Dispersion tail corrections for energy, pressure and surface tension

1. Premises and notation

The system is a classical fluid of N identical rigid molecules in a volume V at temperature T. The number density is ρ = N/V, k is Boltzmann's constant, F is the Helmholtz free energy and ⟨…⟩ is a canonical average. Each molecule carries n_a sites of type a. Sites on different molecules interact through pair potentials u_ab(r). Coulomb terms, if present, are evaluated in full, are counted with the short-range part and are not written. A prime denotes d/dr. Limits of integration stand in square brackets.

A simulation evaluates the site pairs with r < r_c. The tail correction to a quantity is the contribution of the pairs with r ≥ r_c. It is added to the simulated value.

P1 (potential). One cutoff r_c applies to all site–site distances. For r ≥ r_c, u_ab(r) = −c_ab/r⁶ with c_ab = c_ba > 0.

P2 (no correlation). Two molecules are uncorrelated in position and orientation when the two sites considered are at a distance r ≥ r_c. A bulk phase is uniform and isotropic. Its site–site distribution functions therefore obey g_ab(r) = 1 for r ≥ r_c.

P3 (frozen structure). Switching the tail on does not change the distribution of configurations. Averages over the pairs inside r_c are the same with and without it.

P4 (large system). N − 1 is replaced by N, and integrals over the separation extend to infinity.

Define a molecular coefficient and a summed potential:

C₆ = Σ_a Σ_b n_a n_b c_ab,   (1)

u(r) = Σ_a Σ_b n_a n_b u_ab(r) = −C₆/r⁶ for r ≥ r_c.   (2)

The sums run over ordered pairs of types, so each unlike combination occurs twice. For a molecule with one site, C₆ is the coefficient of that site.

2. Energy

Take a site of type a in a bulk phase. A shell of radius r and thickness dr around it holds on average n_b ρ g_ab(r) 4πr² dr sites of type b on other molecules. There are N n_a sites of type a. A factor 1/2 removes the double counting of pairs:

U_tail = (N/2) ρ Σ_a Σ_b n_a n_b ∫[r_c,∞] 4πr² g_ab(r) u_ab(r) dr.

By P2 each g_ab equals 1. By P1 all integrals have the same lower limit, so the sum can be taken inside and (2) used:

U_tail/N = 2πρ ∫[r_c,∞] r² u(r) dr.   (3)

With ∫[r_c,∞] r⁻⁴ dr = 1/(3r_c³),

U_tail/N = −(2π/3) ρC₆/r_c³.   (4)

The site types enter through the single number C₆. Here ρ counts molecules and U_tail/N is an energy per molecule.

3. Pressure

Start from P = −∂F/∂V at fixed N and T. Write each molecular centre as V^(1/3) times a reduced coordinate, and keep the orientations and the molecular geometry fixed. The Jacobian V^N gives the ideal term ρkT. The rest comes from the change of the site–site distances.

Consider one site pair. Let R be the vector between the two centres, d₁ and d₂ the vectors from the centres to the sites, and e the unit vector from the first site to the second. Then

r e = R + d₂ − d₁.

The scaling gives dR/dV = (1/3) R/V and leaves d₁ and d₂ unchanged. Hence dr/dV = (1/3) (e·R)/V, and

P = ρkT − (1/3) ⟨Σ_pairs (e·R) u_ab′(r)⟩/V.   (5)

Split this as P = P_in + P_tail. The part P_in holds the ideal term and the forces of the pairs with r < r_c.

In the tail, use e·R = r − e·(d₂ − d₁) and fix the two site positions. Turning a molecule about its fixed site moves its centre, but in a uniform phase all positions of the centre have equal weight. By P2 both orientations thus remain isotropic. The averages of d₁ and d₂ vanish, and the average of e·R is r. The bond lengths drop out.

Count the pairs as in section 2, with r u′ in place of u:

P_tail = −(2π/3) ρ² ∫[r_c,∞] r³ u′(r) dr.   (6)

Since u′ = 6C₆/r⁷, the integral is 2C₆/r_c³, and

P_tail = −(4π/3) ρ²C₆/r_c³ = 2U_tail/V.   (7)

Both corrections are negative: the omitted forces are attractive.

4. Free energy and chemical potential

Define the truncated model by the site potentials u_ab(r) for r < r_c and zero beyond. Call its configurational energy E_T and the omitted energy E_tail. Join it to the full model by E(λ) = E_T + λE_tail with 0 ≤ λ ≤ 1. Differentiating the logarithm of the partition function gives

dF/dλ = ⟨E_tail⟩ at coupling λ.

By P3 this average does not depend on λ and equals U_tail. Integration from 0 to 1 gives

F_tail = U_tail = −(2π/3) C₆N²/(V r_c³).   (8)

This does not depend on T, so the tail adds no entropy. It is quadratic in N, so the derivative at fixed V and T is

μ_tail = ∂F_tail/∂N = −(4π/3) ρC₆/r_c³ = 2U_tail/N.   (9)

Particle insertion gives the same result. A test molecule has the tail energy ρ ∫[r_c,∞] 4πr² u dr with the N others. No factor 1/2 occurs, because each of these pairs is counted once.

5. The step at the cutoff

Differentiate (8) with respect to V at fixed r_c:

−∂F_tail/∂V = U_tail/V = −(2π/3) ρ²C₆/r_c³.   (10)

This is half of (7). The two results correct different reference pressures.

The truncated summed potential is u(r)Θ(r_c − r), with Θ the unit step. It jumps from u(r_c) up to zero at the cutoff. Its derivative is

u′(r)Θ(r_c − r) − u(r_c)δ(r − r_c).   (11)

The delta term is an impulsive force, which P_in does not contain. Insert it in the integrand of (6), with P2 applied at r = r_c:

P_imp = (2π/3) ρ² r_c³ u(r_c) = −(2π/3) ρ²C₆/r_c³.   (12)

The thermodynamic pressure of the truncated model is P_T = P_in + P_imp. The full pressure can therefore be written in two ways:

P = P_in + P_tail = P_T + U_tail/V.   (13)

Equation (7) corrects the virial of the forces inside r_c. Equation (10) corrects the pressure of the truncated model. A Monte Carlo volume move that uses the energy E_T + U_tail(V) already accounts for both (10) and (12), and needs no further pressure term.

The Gibbs–Duhem relation at fixed T, dP = ρ dμ, pairs (9) with (10). Indeed ∂(U_tail/V)/∂ρ and ρ ∂μ_tail/∂ρ both equal −(4π/3) ρC₆/r_c³.

Dynamics with the forces set to zero beyond r_c belongs to another model, the shifted one. Its site potentials are u_ab(r) − u_ab(r_c) inside the cutoff and zero outside. They are continuous, so its pressure is P_in. The energy it omits is U_tail plus u_ab(r_c) for each pair inside r_c.

Add the premise that a sphere of radius r_c around a site holds the uniform number (4π/3) r_c³ n_b ρ of sites of type b on other molecules. The shifts then sum to

(N/2) ρ (4π/3) r_c³ u(r_c) = U_tail.

Under this premise the free energy of the shifted model needs the correction 2U_tail. Its derivatives are 2U_tail/V = P_tail for the pressure and 4U_tail/N for the chemical potential. Equation (9) thus refers to truncation without a shift.

6. Surface tension

P5 (interface). One planar interface of area A, normal to z, separates a liquid of density ρ_l at z → −∞ from a vapour of density ρ_v at z → +∞. Write Δρ = ρ_l − ρ_v. The profile ρ(z) is an input and is held fixed, in line with P3. In the tail all sites of a molecule are placed at its centre, so molecules interact through the u(r) of (2).

The surface tension is γ = ∂F/∂A at fixed N, V and T. Multiply the lateral coordinates by (1 + η)^(1/2) and the normal coordinate by 1/(1 + η). The area becomes A(1 + η). The volume is unchanged, so there is no ideal term. A pair with separation (x, y, h) acquires the squared distance

(1 + η)(x² + y²) + h²/(1 + η)².

With s = h/r, the derivative at η = 0 is

dr/dη = (x² + y² − 2h²)/(2r) = (r/2)(1 − 3s²).

The tail pairs therefore contribute

γ_tail A = ⟨Σ_pairs (r/2)(1 − 3s²) u′(r)⟩, summed over r ≥ r_c.

By P2 the number of pairs in dz dr ds is (A/2) ρ(z) ρ(z + rs) 2πr² dz dr ds. Hence

γ_tail = (π/2) ∫[r_c,∞] dr r³ u′(r) ∫[−∞,∞] dz ∫[−1,1] ds (1 − 3s²) ρ(z) ρ(z + rs).   (14)

To separate the bulk from the interface, use the identity

ρ(z)ρ(z + h) = ρ(z)² + ½[ρ(z + h)² − ρ(z)²] − ½[ρ(z + h) − ρ(z)]².   (15)

The first term does not depend on s. It drops out at each z because ∫[−1,1] (1 − 3s²) ds = 0. The second term integrates over z to ½h(ρ_v² − ρ_l²). This is odd in s and drops out too. The third term defines

D(h) = ∫[−∞,∞] [ρ(z + h) − ρ(z)]² dz.

A shift of z shows that D is even in h. Folding the s integral onto 0 ≤ s ≤ 1 cancels the factor ½:

γ_tail = (π/2) ∫[r_c,∞] dr r³ u′(r) ∫[0,1] ds (3s² − 1) D(rs).   (16)

Sharp interface. Let ρ(z) be a step at z = 0. The difference ρ(z + h) − ρ(z) has magnitude Δρ on an interval of length |h| and is zero elsewhere. So D(h) = Δρ²|h|. With ∫[0,1] (3s² − 1) s ds = 1/4,

γ_tail = (π/8) Δρ² ∫[r_c,∞] r⁴ u′(r) dr.   (17)

The integral is 6C₆ ∫[r_c,∞] r⁻³ dr = 3C₆/r_c². The result, per interface, is

γ_tail = (3π/8) C₆ (ρ_l − ρ_v)²/r_c².   (18)

It is positive. It decays as r_c⁻², one power more slowly than the bulk corrections, because D supplies an extra factor r.

Check by the energy. Like (7), equation (18) corrects the virial of the forces inside r_c. The delta term of (11), inserted in the integrand of (17), gives the impulsive part

γ_imp = −(π/8) Δρ² r_c⁴ u(r_c) = (π/8) C₆Δρ²/r_c².

The truncated model should then need γ_tail − γ_imp = (π/4) C₆Δρ²/r_c². To confirm this, count the pairs as in (14) with the weight u(r). The first term of (15) gives the bulk energies on the two sides of the step. The second is again odd in s. The third gives the excess energy per area,

−(π/2) Δρ² ∫[r_c,∞] r³ u(r) dr = (π/4) C₆Δρ²/r_c².

By the coupling argument of section 4 this is also the excess free energy of the tail per area. The two routes agree.

Diffuse interface. In (16) insert u′ = 6C₆/r⁷, replace s by h = rs and exchange the integrations. At fixed h, r runs upward from m = max(h, r_c). Since

∫[m,∞] (3h²/r⁷ − 1/r⁵) dr = (2h² − m²)/(4m⁶),

a single integral remains:

γ_tail = (3π/4) C₆ ∫[0,∞] D(h) (2h² − m²)/m⁶ dh.   (19)

Take the profile ρ(z) = ½(ρ_l + ρ_v) − ½Δρ tanh(z/w), of width parameter w. Put p = tanh((z + h)/w) and q = tanh(z/w). Then

(p − q)² = 2(1 − pq) − (1 − p²) − (1 − q²).

The subtraction theorem for tanh gives 1 − pq = (p − q) coth(h/w). Over all z, p − q integrates to 2h, while 1 − p² and 1 − q² each integrate to 2w. Therefore

D(h) = Δρ² [h coth(h/w) − w].

Set t = h/r_c and ω = w/r_c in (19). The constant −w contributes nothing, because ∫[0,1] (2t² − 1) dt = −1/3 cancels ∫[1,∞] t⁻⁴ dt = 1/3. The correction is (18) multiplied by

φ(ω) = 2 ∫[0,1] (2t² − 1) t coth(t/ω) dt + 2 ∫[1,∞] t⁻³ coth(t/ω) dt.   (20)

For ω → 0 the coth tends to 1. The first integral then vanishes, the second tends to 1/2, and φ → 1 recovers the sharp interface.

7. Lennard-Jones sites

For u_ab = 4ε_ab[(σ_ab/r)¹² − (σ_ab/r)⁶] the dispersion coefficient is c_ab = 4ε_ab σ_ab⁶. The repulsive term c_ab σ_ab⁶/r¹² lies outside P1. Equations (3), (6) and (17) are linear in the potential and do not use its form, so they apply to this term as well.

Its three integrals are c_ab σ_ab⁶ times 1/(9r_c⁹), −4/(3r_c⁹) and −3/(2r_c⁸). Divide by the dispersion integrals −c_ab/(3r_c³), 2c_ab/r_c³ and 3c_ab/r_c². The relative changes of the energy, pressure and sharp-interface corrections are −1/3, −2/3 and −1/2 times (σ_ab/r_c)⁶. All c_ab are positive, so none of the three totals changes by a fraction larger than (2/3)(σ_max/r_c)⁶, where σ_max is the largest σ_ab.

8. Illustration: a three-site model of dense CO₂

The model has one carbon site and two oxygen sites: n_C = 1, n_O = 2. Its Lennard-Jones parameters are assumed:

ε_CC/k = 30 K, σ_CC = 0.28 nm,
ε_OO/k = 80 K, σ_OO = 0.30 nm.

The unlike pair follows the assumed rules ε_CO = √(ε_CC ε_OO) and σ_CO = (σ_CC + σ_OO)/2. The temperature is 250 K. The densities are assumed to be ρ_l = 14 nm⁻³ and ρ_v = 0.7 nm⁻³, and the width parameter is assumed to be w = 0.4 nm. With a molecular mass of 44 amu the liquid has a mass density of 1020 kg/m³. All results below are those of this model under P1–P5.

The site coefficients are

c_CC = 4.98 eV Å⁶, c_CO = 10.0 eV Å⁶, c_OO = 20.1 eV Å⁶.

Two molecules form nine site pairs: one C–C, four C–O and four O–O. Equation (1) gives

C₆ = c_CC + 4c_CO + 4c_OO = 126 eV Å⁶.

The three kinds of pair supply 4.0 %, 32.0 % and 64.0 % of C₆, and hence of each correction.

Equations (4), (9), (7), (18) and (20) give the following values. The first three rows refer to the liquid.

r_c (nm) | 1.0 | 1.5 | 2.0
U_tail/N (kJ/mol) | −0.355 | −0.105 | −0.0444
μ_tail (kJ/mol) | −0.711 | −0.211 | −0.0888
P_tail (MPa) | −16.5 | −4.89 | −2.06
γ_tail, sharp (mN/m) | 4.19 | 1.86 | 1.05
φ | 0.810 | 0.899 | 0.939
γ_tail, diffuse (mN/m) | 3.39 | 1.68 | 0.985

Doubling the cutoff divides the bulk corrections by 8 and the sharp-interface correction by 4. The diffuse profile lowers the surface correction at all three cutoffs, most strongly at the shortest.

The diffuse corrections approach the straight r_c⁻² line of the sharp interface from below as the cutoff grows beyond the width of the profile. The figure shows γ_tail from (18) and (20) against r_c on logarithmic axes, at fixed ρ_l = 14 nm⁻³ and ρ_v = 0.7 nm⁻³, for the assumed w = 0.4 nm and for half and twice that width. The wider the interface, the more the sharp formula overestimates the correction at a given cutoff.

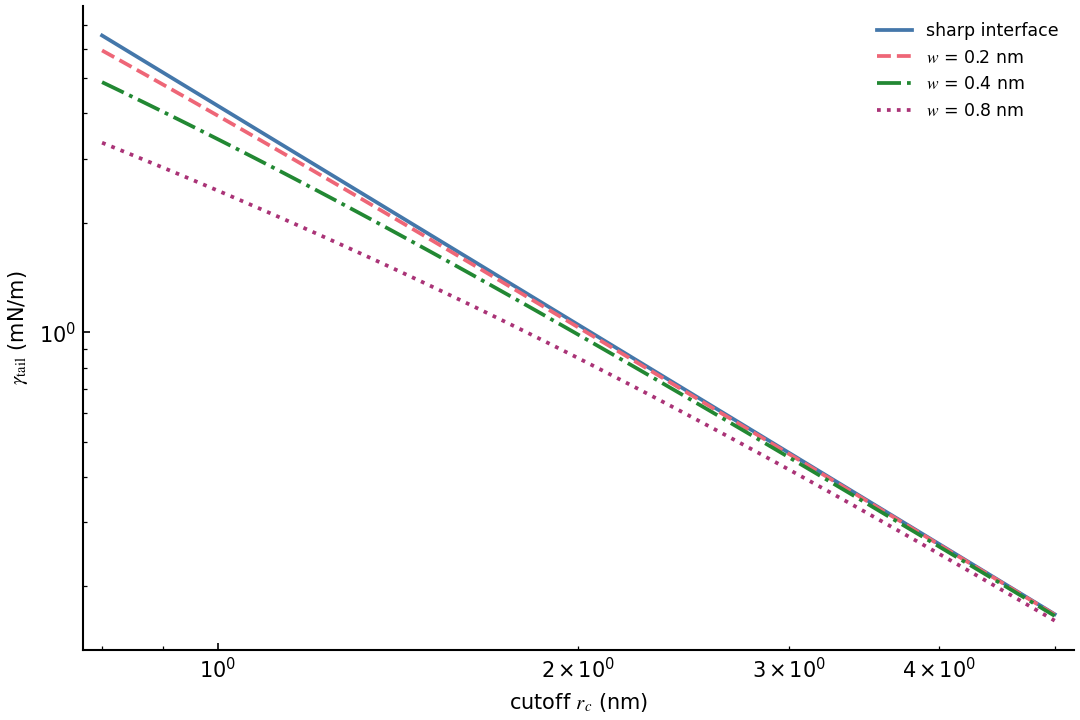

At r_c = 1.0 nm the bound of section 7 on the repulsive tail is a fraction 4.9 × 10⁻⁴ of the dispersion result. At this cutoff the tail multiplies the activity exp(μ/kT) of the truncated liquid by 0.710 at fixed density. By (13), the full liquid pressure follows from adding −16.5 MPa to P_in, or −8.26 MPa to P_T. The vapour has P_tail = −0.0413 MPa. Two phases with equal P_in at these densities therefore differ in full pressure by 16.5 MPa, with the liquid at the lower pressure.